Question: Why do I get zero interaction between the filled 1s cores of Li₂?

I am treating the two 1s cores of Li₂ with a two-orbital LCAO model: Coulomb integral α, resonance integral β, two electrons in σg and two in σu. The cores hardly overlap, so I set the overlap integral S to zero. One level then goes down by as much as the other goes up, and the interaction energy is zero at every distance. I take this to be wrong, because it would let me push two filled shells into each other at no cost. Which step fails, what is the right expression, and how much energy am I missing?

Answer

Zero is the wrong result, and it comes from setting S = 0 while keeping β. With the overlap kept, filling both orbitals costs 4S(αS − β)/(1 − S²), which is positive if σg lies below σu.

The model

Let a and b be real, normalised 1s functions on nuclei A and B, a distance R apart, both taken positive. The electrons move independently in an effective one-electron Hamiltonian h that is symmetric under exchange of the two centres. The three integrals are

α = ⟨a|h|a⟩ = ⟨b|h|b⟩,   β = ⟨a|h|b⟩,   S = ⟨a|b⟩.

With this choice of phases, 0 < S < 1 at any finite, nonzero distance.

Two premises define the energy. First, the energy of the four core electrons is the sum of their orbital energies, with no separate term for nuclear or electron repulsion and with the valence electrons left out. Second, α is independent of R and equals the 1s level of a separated atom. If εg and εu are the energies of σg and σu, the interaction energy of the configuration σg²σu² is

ΔE = 2εg + 2εu − 4α,   (1)

and a positive value means repulsion.

Where a value of β is needed, I assume the Wolfsberg–Helmholz form

β = kαS,   (2)

with a constant k > 1 and α < 0. In (2) the zero of energy is an electron at rest far from the molecule.

The wrong attempt

The following five lines lead to a wrong answer.

Line 1. Write an orbital as ψ = c₁a + c₂b. Making its energy ε stationary gives

(α − ε)c₁ + (β − εS)c₂ = 0,
(β − εS)c₁ + (α − ε)c₂ = 0.

Line 2. A nonzero solution requires

(α − ε)² − (β − εS)² = 0.

Line 3. "The overlap is much smaller than 1, so put S = 0." This leaves

(α − ε)² − β² = 0.

Line 4. The orbitals are then (a ± b)/√2, with εg = α + β and εu = α − β.

Line 5. Equation (1) gives

ΔE = 2(α + β) + 2(α − β) − 4α = 0.   (wrong)

The attempt concludes that the cores neither attract nor repel at any distance.

The symptom

The first warning is that β has dropped out. The two roots in line 3 are the eigenvalues of a symmetric 2 × 2 matrix with α in both diagonal places, so their sum is the trace 2α, whatever stands off the diagonal. The zero would have appeared for any size of the cores and any distance between them. It was fixed as soon as line 3 was written.

The decisive test is to move the zero of energy. Add a constant C to h. Each level has to rise by C, and differences between levels have to stay as they were. From their definitions, the integrals change as

α → α + C,   β → β + CS,

because ⟨a|C|b⟩ = CS. The splitting found in line 4 therefore changes as

εu − εg = −2β → −2(β + CS).

For C = −β/S the two levels coincide. For a larger C the order is reversed, and σu, with its node between the nuclei, falls below σg. A constant added to the potential exerts no force and cannot reorder levels. So line 4, fed with the integrals of overlapping functions, does not give the levels of h.

The faulty line

Lines 1 and 2 are correct, and lines 4 and 5 follow from line 3. The fault is in line 3.

The overlap enters the secular equation through the combination β − εS. Dropping εS requires |εS| ≪ |β|, which is a different condition from S ≪ 1. For levels near α, equation (2) gives

εS/β ≈ αS/β = 1/k.

This ratio does not depend on the distance. Pulling the atoms apart makes S small, but it makes β small in the same proportion, and the discarded term remains the same fraction of the retained one. Line 3 keeps one term of first order in S and throws away another.

Setting S = 0 in equation (2) as well would remove the inconsistency, but then β = 0 and the problem is that of two separated atoms. To learn about a finite distance, S has to be kept in both places.

The mended derivation

Return to line 1. By symmetry the solutions have c₁ = c₂ or c₁ = −c₂. Since ⟨a ± b|a ± b⟩ = 2(1 ± S), the normalised orbitals are

ψg = (a + b)/√[2(1 + S)],   ψu = (a − b)/√[2(1 − S)].

Inserting c₁ = ±c₂ in line 1 gives α ± β − ε(1 ± S) = 0, so

εg = (α + β)/(1 + S),   εu = (α − β)/(1 − S).   (3)

Define the overlap-corrected coupling

γ = β − αS.

Subtracting α from each level in (3) gives

εg − α = γ/(1 + S),   εu − α = −γ/(1 − S).   (4)

For γ < 0 the bonding level falls by |γ|/(1 + S) and the antibonding level rises by |γ|/(1 − S). The rise has the smaller denominator, so it exceeds the fall. With two electrons in each orbital, equation (1) becomes

ΔE = 2γ[1/(1 + S) − 1/(1 − S)] = −4Sγ/(1 − S²),

that is,

ΔE = 4S(αS − β)/(1 − S²).   (5)

The splitting follows from (4) as well:

εu − εg = 2(αS − β)/(1 − S²).   (6)

Comparing (5) with (6) shows that

ΔE = 2S(εu − εg).

This relation does not use equation (2). Under the two premises on the energy, a filled pair with S > 0 repels if σg lies below σu, and the repulsion is the splitting multiplied by twice the overlap.

With equation (2), αS − β = (k − 1)|α|S, and

ΔE = 4(k − 1)|α|S²/(1 − S²) > 0.   (7)

At small overlap the splitting is of first order in S and the repulsion is of second order. Expression (7) has no term of order zero, so putting S = 0 removes its leading term along with the rest.

The mended result passes the test that the attempt failed. Under the shift by C,

γ → (β + CS) − (α + C)S = γ.

By (4), both levels then move with α, while (5) and (6) are unchanged. Equation (2) is tied to its stated zero of energy, but the γ obtained from it holds for any other zero.

Can the overlap be removed by orthogonalising?

It can, provided the integrals are transformed together with the functions. The combinations

a′ = (ψg + ψu)/√2,   b′ = (ψg − ψu)/√2

are orthonormal. Since h has no matrix element between ψg and ψu, their integrals are

α′ = (εg + εu)/2 = (α − βS)/(1 − S²),
β′ = (εg − εu)/2 = (β − αS)/(1 − S²).

In this basis the overlap is zero, and the levels are α′ ± β′, placed symmetrically about α′. The separated atoms still have the energy 4α, however, so

ΔE = 4(α′ − α) = 4S(αS − β)/(1 − S²),

which is (5) again. The repulsion now sits in the diagonal element: it is the cost of making the two occupied functions orthogonal. The wrong attempt uses the zero overlap of a′ and b′ together with the diagonal element of a and b, and so omits this cost.

The electron density shows the same omission. The orbitals of line 4 give 2(a² + b²), the sum of two undisturbed cores. The correct orbitals give

ρ = 2ψg² + 2ψu² = [2(a² + b²) − 4Sab]/(1 − S²),

which integrates to four electrons. On the plane midway between the nuclei a = b, and ρ = 4a²/(1 + S) in place of 4a². Filling both orbitals thus lowers the density on that plane by the factor 1/(1 + S).

The size of the error for the Li₂ cores

Take Slater functions a = (ζ³/πa₀³)^(1/2) exp(−ζrA/a₀), and likewise b, where rA and rB are the distances from the nuclei and a₀ is the Bohr radius. Put w = ζR/a₀ and use the coordinates ξ = (rA + rB)/R, from 1 to ∞, and η = (rA − rB)/R, from −1 to 1. After integration around the axis, the volume element is (πR³/4)(ξ² − η²) dξ dη, and

S = (w³/4) ∫∫ (ξ² − η²) exp(−wξ) dη dξ = (1 + w + w²/3) exp(−w).   (8)

For the lithium cores I assume the model parameters ζ = 2.7, α = −65 eV and k = 1.75, and an assumed bond length R = 2.7 Å. The numbers below are results of this model.

At that distance w = 13.8 and S = 8.12 × 10⁻⁵. Equation (2) gives β = −9.23 meV, while the term discarded in line 3 is about αS = −5.28 meV. The corrected coupling is γ = −3.96 meV.

The attempt gives a splitting of 18.5 meV, whereas (6) gives 7.91 meV. Their ratio is k(1 − S²)/(k − 1) = 2.33, and it tends to k/(k − 1), not to 1, as the overlap vanishes. The shift of the energy zero that would collapse the wrong splitting is C = k|α| = 114 eV.

For the interaction energy the attempt gives zero, whereas (7) gives

ΔE = 1.28 × 10⁻⁶ eV.

The attempt misses the whole of this repulsion. In absolute terms the loss at the assumed bond length is small, less than a thousandth of the splitting, because of the factor 2S.

The loss grows when the cores are pushed together. From (8), dS/dw = −(w/3)(1 + w) exp(−w), so the force F = −dΔE/dR is

F = 8(k − 1)|α|(ζ/a₀) · S/(1 − S²)² · (w/3)(1 + w) exp(−w).

It is positive, that is repulsive, at each finite R > 0. With ζ, α and k held fixed, the values are as follows; the attempt gives zero for both ΔE and F in every row.

R (Å) | S | ΔE (eV) | F (eV/Å)
2.7 | 8.12 × 10⁻⁵ | 1.28 × 10⁻⁶ | 1.14 × 10⁻⁵
2.0 | 0.00170 | 5.63 × 10⁻⁴ | 0.00477
1.5 | 0.0134 | 0.0349 | 0.279
1.0 | 0.0899 | 1.59 | 11.5

Between the first row and the last, the missing energy grows by a factor of 1.2 × 10⁶, and in the last row it exceeds one electronvolt.

The repulsion (7) falls with distance about twice as steeply as the splitting (6) on the logarithmic scale of the figure, because it is of second order in S and the splitting is of first order; the curves are drawn for ζ = 2.7, α = −65 eV and k = 1.75. The splitting −2β of the attempt runs almost parallel to the correct one and stays too large by a factor close to k/(k − 1) = 2.33, so pulling the atoms apart does not cure that error. The attempt's ΔE = 0 cannot be shown on this scale.

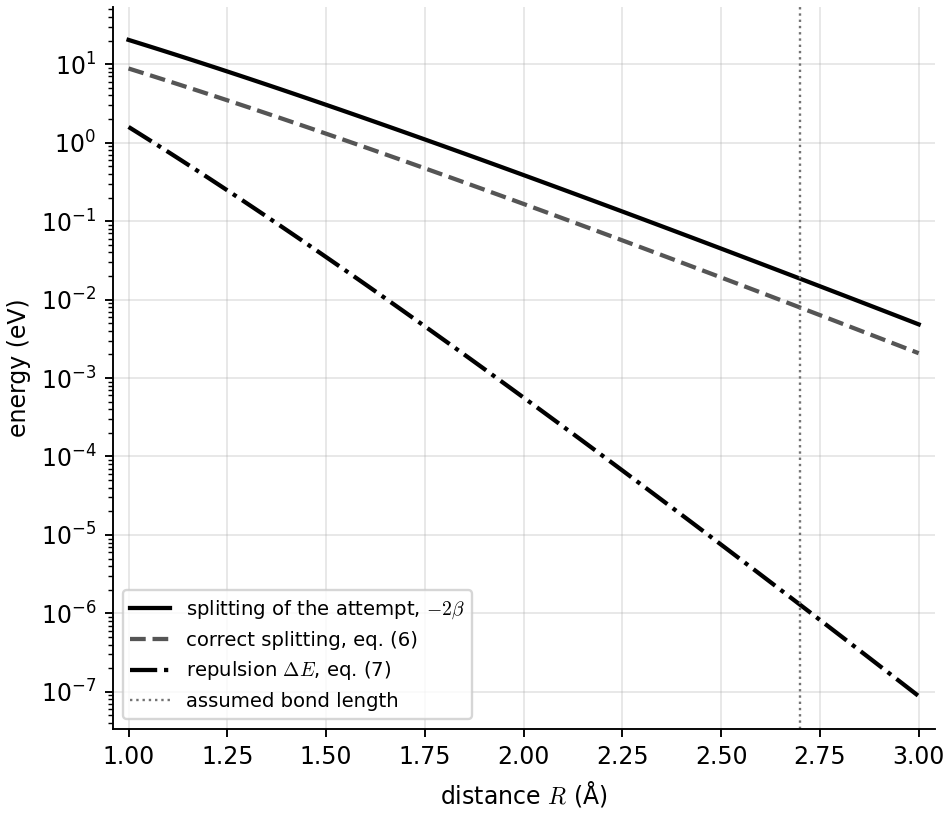

What the slip does once p orbitals are added

Let each occupied orbital ψ, of energy ε, mix with one empty normalised function p of the same symmetry, built from pσ orbitals on the two atoms. Write ⟨p|h|p⟩ = ε + G with a gap G > 0, and define the overlap τ = ⟨ψ|p⟩ and the corrected coupling V = ⟨ψ|h|p⟩ − ετ. For a level at ε + x the secular equation is

x(x − G) − (V − xτ)² = 0.

For |V| ≪ G its lower root is x = −V²/G to leading order in V. Each doubly occupied orbital therefore returns about 2V²/G. If σg and σu are assumed to share the same V² and G, the total is

ΔE(total) ≈ 4S(αS − β)/(1 − S²) − 4V²/G.

Net attraction requires G < 4V²/ΔE, with ΔE from (5). For a filled ns shell with n ≥ 2, binding at given V and ΔE thus depends on a sufficiently small ns–np gap. With S = 0 the first term disappears, and any nonzero V would bind two filled shells, however large the gap.

A 1s core has no p orbital in its own shell, so its gap reaches up to 2p. With an assumed G = 60 eV at R = 2.7 Å, the mended model gives net attraction when |V| exceeds √(GΔE)/2 = 4.39 meV and net repulsion below that value. The attempt with S = 0 wrongly puts this threshold at zero.